# Curved via profile from a constant wall shift per cycle

## Question

A round via hole is etched into a silicon wafer by a cyclic process. Each cycle deepens the hole by one pitch and leaves one scallop in the wall. The lower edge of each scallop stands further inward than the lower edge of the preceding scallop by a constant distance $c>0$. At depth $z$ below the mouth the pitch is

$$p(z)=\frac{p_0}{1+bz},\qquad p_0>0,\quad b\ge 0 .$$

The coefficient $b$ describes depth lag: for $b>0$ a cycle gains less depth the deeper it works, and for $b=0$ every cycle gains the same depth $p_0$.

(a) Show, by counting cycles per unit depth, that the inward wall displacement $x$ and the local taper angle $\theta$ are

$$x(z)=\frac{c}{p_0}\left(z+\frac{b z^2}{2}\right),\qquad \theta(z)=\arctan\frac{c(1+bz)}{p_0}.$$

(b) Obtain both results again by following the scallop edges one by one.

(c) Evaluate them for a wide via without depth lag, $b=0$, and compare with a via that has lag.

(d) State what each route assumes.

**Data.** The mouth diameter is $D_0=$ 50 µm and the final depth is $H=$ 100 µm. The model uses an assumed pitch $p_0=$ 0.5 µm at the mouth and an assumed wall shift $c=$ 5 nm per cycle. The comparison via keeps these four values and has an assumed lag coefficient $b_L=$ 0.005 µm$^{-1}$.

## Conventions

- Depth $z$ is measured downward from the mouth, along the axis of the hole.
- Displacement $x$ is measured from the mouth edge towards the axis, so $x(0)=0$. It refers to one side of the hole. The local diameter is therefore $D(z)=D_0-2x(z)$.
- The wall profile is the smooth line through the scallop edges. The hollow of a single scallop is not part of $x$.
- The taper angle $\theta$ lies between this line and the axis, and is positive where the hole narrows downward. Hence $\tan\theta=dx/dz$. The angle between wall and wafer surface is $\pi/2-\theta$.

## (a) First route: cycles per unit depth

**Step 1: density of cycles.** Near depth $z$ one cycle occupies the depth $p(z)$. A short depth interval $dz$ therefore contains $dz/p(z)$ cycles. Let $N(z)$ be the number of cycles between the mouth and depth $z$, treated as a continuous quantity. Then

$$\frac{dN}{dz}=\frac{1}{p(z)}=\frac{1+bz}{p_0}.$$

The pitch stands in the denominator, so a falling pitch means more cycles, and thus more wall shifts, per unit depth.

**Step 2: number of cycles.** With $N(0)=0$, integration from the mouth to depth $z$ gives

$$N(z)=\frac{1}{p_0}\int_0^z(1+bt)\,dt
=\frac{1}{p_0}\left[t+\frac{bt^2}{2}\right]_0^z
=\frac{1}{p_0}\left(z+\frac{bz^2}{2}\right).$$

**Step 3: displacement.** Each cycle adds the same shift $c$, so $x=cN$:

$$\boxed{x(z)=\frac{c}{p_0}\left(z+\frac{bz^2}{2}\right)}$$

**Step 4: local taper.** Differentiation gives

$$\tan\theta=\frac{dx}{dz}=c\,\frac{dN}{dz}=\frac{c(1+bz)}{p_0},$$

and, since this slope is positive and finite,

$$\boxed{\theta(z)=\arctan\frac{c(1+bz)}{p_0}}$$

**Step 5: shape of the wall.** A second differentiation gives

$$\frac{d^2x}{dz^2}=\frac{bc}{p_0}.$$

For $b>0$ the wall is a parabola that leans further inward with depth. For $b=0$ the second derivative vanishes, and the results become

$$x(z)=\frac{c}{p_0}\,z,\qquad \theta=\arctan\frac{c}{p_0}.$$

The wide via without lag thus has a straight wall with one taper angle at all depths. The constant shift per cycle produces the taper, and the depth lag produces the curvature.

## (b) Second route: following the scallop edges

This route keeps the cycles as whole units and uses no integral.

**Step 1: the recursion.** Number the scallop edges $k=0,1,2,\dots$, with edge 0 at the mouth, and let $z_k$ be their depths. Cycle $k$ extends from $z_{k-1}$ to $z_k$. Its pitch is read from the pitch law at its mid-depth

$$m_k=\frac{z_{k-1}+z_k}{2},$$

so that

$$z_k-z_{k-1}=\frac{p_0}{1+b\,m_k}.$$

**Step 2: a quantity that grows by equal steps.** Multiply by the denominator and insert $m_k$:

$$(z_k-z_{k-1})\left(1+b\,\frac{z_k+z_{k-1}}{2}\right)=p_0 .$$

The product of difference and sum is a difference of squares, hence

$$\left(z_k+\frac{bz_k^2}{2}\right)-\left(z_{k-1}+\frac{bz_{k-1}^2}{2}\right)=p_0 .$$

Define $u(z)=z+bz^2/2$. Each cycle raises $u$ by $p_0$, whatever the depth at which it works.

**Step 3: summation.** Add these equations for $k=1$ to $n$. All intermediate terms cancel, and $u(0)=0$, so

$$u(z_n)=z_n+\frac{bz_n^2}{2}=n\,p_0 .$$

For $z\ge0$ the function $u$ increases without bound from zero, so this equation has one non-negative solution for each $n$. The quadratic formula, written so that it also covers $b=0$, gives

$$z_n=\frac{2np_0}{1+\sqrt{1+2bp_0n}} .$$

At $b=0$ this is $z_n=np_0$, a ladder of equally spaced edges.

**Step 4: displacement of the edges.** Edge $n$ has undergone $n$ shifts, so $x_n=nc$. Elimination of $n$ with Step 3 gives

$$x_n=\frac{c}{p_0}\left(z_n+\frac{bz_n^2}{2}\right).$$

All edges lie on one curve $X(z)=(c/p_0)(z+bz^2/2)$. Take the smooth wall line to be a polynomial of degree two at most. Three edges at different depths fix such a polynomial, so for two or more cycles the wall line is $X(z)$. This is the displacement found in (a).

**Step 5: local taper.** The straight line between the two edges of cycle $k$ has the slope

$$\frac{x_k-x_{k-1}}{z_k-z_{k-1}}=\frac{c}{p_0/(1+bm_k)}=\frac{c(1+bm_k)}{p_0}.$$

This slope belongs to the wall line at depth $m_k$. To see this, write a polynomial of degree two as $X=\alpha z+\beta z^2$. Its chord between $z_{k-1}$ and $z_k$ has the slope

$$\alpha+\beta(z_{k-1}+z_k)=\alpha+2\beta m_k=X'(m_k).$$

The slope $X'(z)=\alpha+2\beta z$ is linear in $z$, so its values at two different mid-depths fix it everywhere. The linear function with the values found above is

$$\tan\theta(z)=X'(z)=\frac{c(1+bz)}{p_0},$$

which is the taper found in (a). At $b=0$ each cycle advances by $p_0$ downward and by $c$ inward, and the slope is $c/p_0$ for every cycle.

**Step 6: pitch read at the top of the cycle instead.** Suppose that the pitch law is read at the upper edge of each cycle. The depth gained by cycle $k$ is then

$$q_k=\frac{p_0}{1+bz_{k-1}},\qquad z_k=z_{k-1}+q_k .$$

The change of $u$ in this cycle is

$$u(z_k)-u(z_{k-1})=q_k(1+bz_{k-1})+\frac{bq_k^2}{2}=p_0+\frac{bq_k^2}{2}.$$

Summation over $n$ cycles and multiplication by $c/p_0$ give

$$x_n=nc=\frac{c}{p_0}\,u(z_n)-\frac{bc}{2p_0}\sum_{k=1}^{n}q_k^2 .$$

Since $0<q_k\le p_0$, the sum is at most $p_0\sum q_k=p_0z_n$. The last term is therefore at most $bcz_n/2$ in size. The boxed displacement is at least $cz_n/p_0$. Relative to the boxed displacement, the change is thus at most $bp_0/2$. For the comparison via this bound is 0.125 percent, and for $b=0$ the change is zero.

## (c) Evaluation

**Wide via without depth lag, $b=0$.** The number of cycles is

$$N=\frac{H}{p_0},$$

which is 200. The displacement at the bottom is $x(H)=cH/p_0=$ 1 µm on each side, so the bottom diameter is $D_0-2x(H)=$ 48 µm. The taper angle is $\arctan(c/p_0)=$ 0.573° at every depth.

**Comparison via with lag, $b=b_L$.** The number of cycles is $(H+b_LH^2/2)/p_0=$ 250. The full comparison is:

| Quantity | Without lag, $b=0$ | With lag, $b=b_L$ |
|---|---|---|
| Cycles to reach $H$ | 200 | 250 |
| Pitch at depth $H$ (µm) | 0.5 | 0.333 |
| Displacement at $H$, one side (µm) | 1 | 1.25 |
| Diameter at $H$ (µm) | 48 | 47.5 |
| Taper angle at the mouth (degrees) | 0.573 | 0.573 |
| Taper angle at $H$ (degrees) | 0.573 | 0.859 |

The mouth angles agree because the factor $1+bz$ equals 1 at $z=0$. At the bottom, the lagging via has the larger displacement because it needs more cycles for the same depth, and each cycle brings the same shift.

The wall displacement $x$ on one side is plotted against depth $z$ from the mouth to $H$, without lag and with $b_L=$ 0.005 µm$^{-1}$, at fixed $p_0=$ 0.5 µm and $c=$ 5 nm. Both curves leave the mouth with the same slope, but the one without lag stays straight while the one with lag bends further inward, so that they end at 1 µm and 1.25 µm.

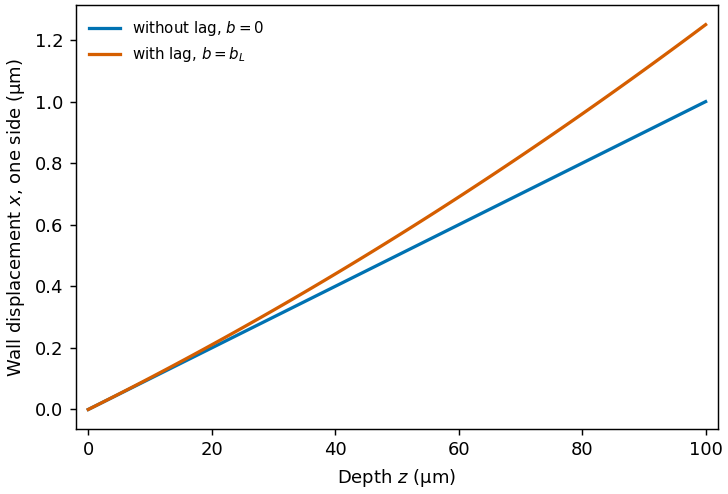

**Mean taper.** A taper angle $\bar\theta$ calculated from the mouth diameter, the bottom diameter and the depth satisfies

$$\tan\bar\theta=\frac{x(H)}{H}=\frac{c}{p_0}\left(1+\frac{bH}{2}\right)=\tan\theta(H/2).$$

It is the local angle at half depth. For the comparison via it is 0.716°, which lies between the mouth and bottom angles. For $b=0$ it equals the local angle at all depths.

**Check on a wrong shortcut.** Multiplying the bottom slope by the whole depth gives $cH(1+bH)/p_0$. This exceeds the correct displacement by

$$\frac{cH(1+bH)}{p_0}-\frac{c}{p_0}\left(H+\frac{bH^2}{2}\right)=\frac{bcH^2}{2p_0},$$

because it assigns the small bottom pitch to the whole hole. For the comparison via the excess is 0.250 µm on each side. For $b=0$ it vanishes, so the case without lag cannot reveal this error.

**Depth at which the walls meet.** The profile describes an open hole as long as $x(z)<D_0/2$. The limiting depth $z_c$ satisfies

$$z_c+\frac{bz_c^2}{2}=U,\qquad U=\frac{p_0D_0}{2c},$$

and hence

$$z_c=\frac{2U}{1+\sqrt{1+2bU}} .$$

Without lag $z_c=U=$ 2500 µm, and with the assumed lag $z_c=$ 820 µm. The depth $H$ is smaller than both, so both evaluated holes are open at the bottom.

## (d) What each route assumes

**Premises shared by both routes**

1. The shift $c$ is the same for every cycle. If it depended on depth, it could not be taken out of the integral in (a), and $x_n=nc$ would not follow in (b).
2. The pitch follows $p_0/(1+bz)$ from the mouth to the depth considered, with constant $p_0$ and $b$.
3. Later cycles leave the scallop edges above them in place. The final wall therefore preserves the position that each edge had when it was formed.
4. The displacement is zero at the mouth, and the hole is still open at the depth considered, $x(z)<D_0/2$.

**Further premise of the first route**

The cycle number is a differentiable function of depth, with $dN/dz=1/p(z)$. A fraction of a cycle then contributes the same fraction of $c$. This premise gives the displacement and the angle at every depth directly, without a rule for joining the edges.

**Further premises of the second route**

1. Cycles are whole units, and the pitch of a cycle is the value of the pitch law at its mid-depth. With this reading the edges lie on the boxed curve. Reading the pitch at the upper edge changes the displacement by the sum derived in Step 6 of (b).
2. The wall line between the edges is a polynomial of degree two at most, and at least two cycles have been completed. This premise extends the result from the edges to all depths.

**The case $b=0$**

The pitch is then $p_0$ at every depth, so the mid-depth and the upper edge give the same reading. The second route places edge $n$ at depth $np_0$ with displacement $nc$, and the first route gives $x(np_0)=nc$. The two routes agree at every edge, and the line through the edges has the taper angle

$$\theta=\arctan\frac{c}{p_0}.$$